\section*{Decay length of the current under a long contact on a layer of finite thickness}

\textbf{Problem.} A metal contact covers a conducting layer of thickness $t$ and resistivity $\rho$. The contact resistivity of the interface is $\rho_c$. Find the length $L$ over which the current density through the interface falls by a factor $e$ far from the contact edge. Give its limits for a thin layer and for $\rho_c\to0$, and evaluate it for a model of an in-situ Mo contact on n$^+$ InGaAs.

\subsection*{Premises and conventions}

The layer is uniform, isotropic and ohmic, and the current is steady. Nothing depends on the coordinate along the contact edge. The contact begins at $x=0$ and extends to $x\to\infty$. The height $y$ runs from the insulating bottom, $y=0$, to the interface, $y=t$. The metal is an equipotential, taken as zero, and the interface is linear. Current from the layer into the metal counts as positive, so its density is $J_c(x)=\phi(x,t)/\rho_c$.

With $\mathbf J=-\nabla\phi/\rho$ and $\nabla\cdot\mathbf J=0$, the potential obeys
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0,\qquad
\left.\frac{\partial\phi}{\partial y}\right|_{y=0}=0,\qquad
-\frac1\rho\left.\frac{\partial\phi}{\partial y}\right|_{y=t}=\frac{\phi(x,t)}{\rho_c}.
\label{eq:bvp}
\end{equation}
The last condition equates the vertical current density in the layer to that through the interface. The potential is smooth for $x>0$, continuous at $x=0$, and tends uniformly to zero as $x\to\infty$. Its edge profile $f(y)=\phi(0,y)$ is nonnegative and does not vanish identically. Define
\begin{equation}
L_T=\sqrt{\frac{\rho_c t}{\rho}},\qquad
\beta=\frac{\rho t}{\rho_c}=\frac{t^2}{L_T^2}.
\label{eq:defs}
\end{equation}

\subsection*{(a) The decay constants}

Insert $\phi=X(x)Y(y)$ into Laplace's equation. Then $X''/X=-Y''/Y=\lambda$, a constant, and
\begin{equation}
Y''=-\lambda Y,\qquad Y'(0)=0,\qquad Y'(t)=-\frac{\rho}{\rho_c}Y(t).
\label{eq:sl}
\end{equation}
This is a regular Sturm--Liouville problem, so its eigenvalues are real and its eigenfunctions are orthogonal and complete on $0<y<t$. Multiplying the differential equation by $-Y$ and integrating by parts gives
\begin{equation}
\lambda\int_0^tY^2\,dy=\int_0^tY'^2\,dy+\frac{\rho}{\rho_c}Y(t)^2 .
\label{eq:energy}
\end{equation}
The right side is positive: it could vanish only for a constant $Y$ with $Y(t)=0$, which is no eigenfunction. Hence $\lambda=k^2$ with $k>0$. The condition at the bottom selects $Y=\cos ky$, and decay along $x$ selects $X=e^{-kx}$. The condition at the interface becomes
\begin{equation}
k\sin kt=\frac{\rho}{\rho_c}\cos kt .
\end{equation}
Here $\cos kt\ne0$, since $\cos kt=0$ would require $\sin kt=0$ as well. Division by $\cos kt$ and multiplication by $t$ give, with $u=kt$,
\begin{equation}
\boxed{\,u\tan u=\beta,\qquad (kt)\tan(kt)=\frac{\rho t}{\rho_c}.\,}
\label{eq:main}
\end{equation}

On $0<u<\pi/2$ the function $u\tan u$ has the derivative $\tan u+u/\cos^2u>0$ and rises from $0$ to infinity. It therefore equals $\beta$ once, at $u_1$. The same argument gives one root $u_n$ in each interval $(n-1)\pi<u<(n-\tfrac12)\pi$. Elsewhere $\tan u$ is negative, zero or undefined, so there are no further positive roots. The smallest decay constant is $k_1=u_1/t$.

\subsection*{(b) The smallest constant governs the distant current}

Project the potential on an eigenfunction: $c_n(x)=\int_0^t\phi\cos(k_ny)\,dy$. Laplace's equation and two integrations by parts give
\begin{equation}
c_n''=-\int_0^t\frac{\partial^2\phi}{\partial y^2}\cos(k_ny)\,dy=k_n^2c_n .
\end{equation}
The boundary terms cancel because $\phi$ and $\cos k_ny$ satisfy the same conditions at $y=0$ and $y=t$. Since $c_n$ tends to zero at large $x$, $c_n(x)=c_n(0)e^{-k_nx}$. Completeness then yields
\begin{equation}
\phi=\sum_{n=1}^{\infty}A_n\cos(k_ny)e^{-k_nx},\qquad
A_n=\frac{\int_0^tf\cos(k_ny)\,dy}{\int_0^t\cos^2(k_ny)\,dy}.
\label{eq:series}
\end{equation}
The denominator is
\begin{equation}
\int_0^t\cos^2(k_ny)\,dy=\frac t2\left(1+\frac{\sin 2u_n}{2u_n}\right)>\frac t2 ,
\end{equation}
because $\tan u_n>0$ implies $\sin2u_n>0$. Thus $|A_n|\le(2/t)\int_0^tf\,dy$. With $k_n>(n-1)\pi/t$ for $n\ge2$, the terms beyond the first contribute to $J_c$ at most
\begin{equation}
\frac{2}{t\rho_c}\left(\int_0^tf\,dy\right)\frac{e^{-\pi x/t}}{1-e^{-\pi x/t}} .
\end{equation}
The first term decays more slowly, since $k_1<\pi/(2t)$. Its amplitude is nonzero: $\cos k_1y$ is positive on $0\le y\le t$, so $A_1>0$. Therefore
\begin{equation}
J_c(x)e^{k_1x}\longrightarrow\frac{A_1\cos u_1}{\rho_c}>0\quad(x\to\infty),\qquad
L=\frac1{k_1}=\frac t{u_1}.
\label{eq:L}
\end{equation}

Two bounds follow. From $\tan u_1>u_1$ one has $\beta>u_1^2$, hence $L>L_T$. From $u_1<\pi/2$ one has $L>2t/\pi$.

\subsection*{(c) Thin layer, $\beta\to0$}

Put $w=u_1^2$. The Taylor series of the tangent turns (\ref{eq:main}) into
\begin{equation}
\beta=w+\frac{w^2}{3}+\frac{2w^3}{15}+O(w^4).
\end{equation}
The coefficient of $w$ is nonzero, so the series can be inverted near zero. Insert $w=\beta+a\beta^2+b\beta^3+O(\beta^4)$. The terms in $\beta^2$ require $a+\tfrac13=0$. Those in $\beta^3$ require $b+\tfrac{2a}{3}+\tfrac{2}{15}=0$. Thus $a=-\tfrac13$, $b=\tfrac4{45}$, and
\begin{equation}
w=\beta\left(1-\frac\beta3+\frac{4\beta^2}{45}+O(\beta^3)\right).
\end{equation}
Since $t=L_T\sqrt\beta$, the decay length is $L=L_T\sqrt{\beta/w}$. Expanding the inverse square root gives the $\beta^2$ coefficient $-\tfrac{2}{45}+\tfrac38\cdot\tfrac19=-\tfrac1{360}$, so that
\begin{equation}
\boxed{\,L=L_T+\frac{t^2}{6L_T}-\frac{t^4}{360L_T^3}+O(L_T\beta^3).\,}
\label{eq:thin}
\end{equation}
The first two terms are the thin-layer result. Squaring the series gives
\begin{equation}
\frac{\rho L^2}{t}=\rho_c+\frac{\rho t}{3}+O(\rho_c\beta^2).
\label{eq:apparent}
\end{equation}
Identifying $L$ with $L_T$ thus adds $\rho t/3$ to the inferred contact resistivity at first order. Equation (\ref{eq:main}) gives the inversion without this expansion: $\rho_c=\rho L\cot(t/L)$.

\subsection*{(d) Vanishing contact resistivity}

Hold $\rho$ and $t$ fixed and let $\rho_c\to0$, so $\beta\to\infty$. Write $u_1=\pi/2-\delta$ with $0<\delta<\pi/2$. Equation (\ref{eq:main}) becomes
\begin{equation}
\frac\pi2-\delta=\beta\tan\delta .
\end{equation}
It follows that $\tan\delta<\pi/(2\beta)$, so $\delta=O(\beta^{-1})$. Replacing $\tan\delta$ by $\delta+O(\delta^3)$ gives
\begin{equation}
\delta=\frac{\pi}{2(\beta+1)}+O(\beta^{-3}).
\end{equation}
Then $u_1=(\pi/2)\,\beta/(\beta+1)+O(\beta^{-3})$. Since $t/\beta=\rho_c/\rho$,
\begin{equation}
\boxed{\,L=\frac2\pi\left(t+\frac{\rho_c}{\rho}\right)+O(t\beta^{-3})\longrightarrow\frac{2t}{\pi}.\,}
\label{eq:thick}
\end{equation}
In this limit $L_T$ tends to zero, while $L$ keeps a length set by the layer thickness.

\subsection*{(e) Numerical illustration}

Model the in-situ Mo contact on n$^+$ InGaAs by the premises above, with a layer thickness of 100 nm. The layer resistivity is assumed to be 5 $\Omega\,\mu$m, and the contact resistivity is assumed to be 1 $\Omega\,\mu$m$^2$. The results belong to this model.

Equation (\ref{eq:defs}) gives $\beta=$ 0.500 and $L_T=$ 141.4 nm. The smallest positive root of (\ref{eq:main}) is $u_1=$ 0.6533, so
\begin{equation}
L=\frac{t}{u_1}=\text{153.1 nm}.
\end{equation}
The two-term formula $L_T+t^2/(6L_T)$ gives 153.2 nm, which exceeds $L$ by 0.085 percent. The lower bound $2t/\pi$ is 63.7 nm.

The contact resistivity $\rho_c$ is varied in the plot, with $t=$ 100 nm and $\rho=$ 5 $\Omega\,\mu$m held fixed. As $\rho_c$ falls, $L$ departs from $L_T$ and levels off towards $2t/\pi$, while $L_T$ keeps falling. The two-term thin-layer formula follows $L$ at large $\rho_c$ but turns upwards at small $\rho_c$, where $(2/\pi)(t+\rho_c/\rho)$ describes $L$ instead.

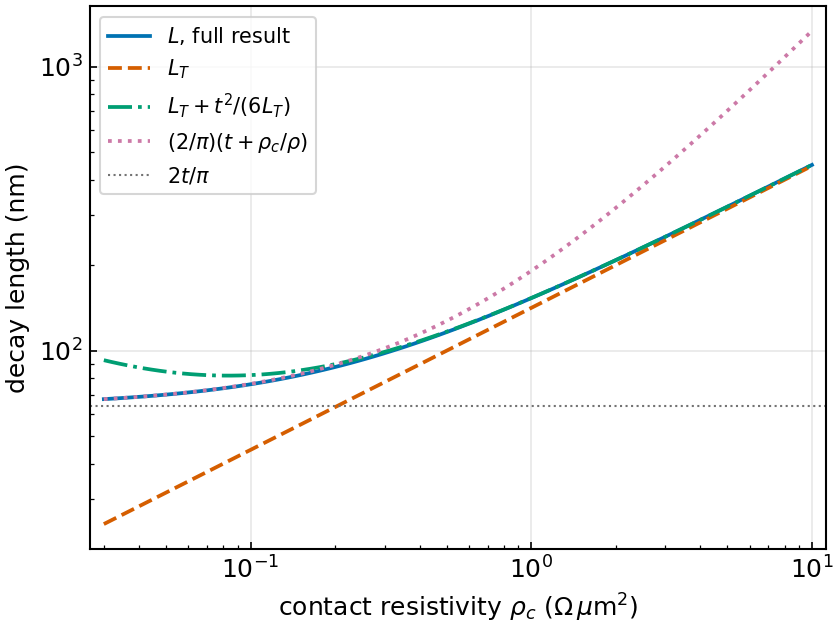

If $L$ were identified with $L_T$, the inferred contact resistivity would be $\rho L^2/t=$ 1.17 $\Omega\,\mu$m$^2$. This is 17.2 percent above the assumed value. The relation $\rho_c=\rho L\cot(t/L)$ removes this error and returns the assumed 1 $\Omega\,\mu$m$^2$.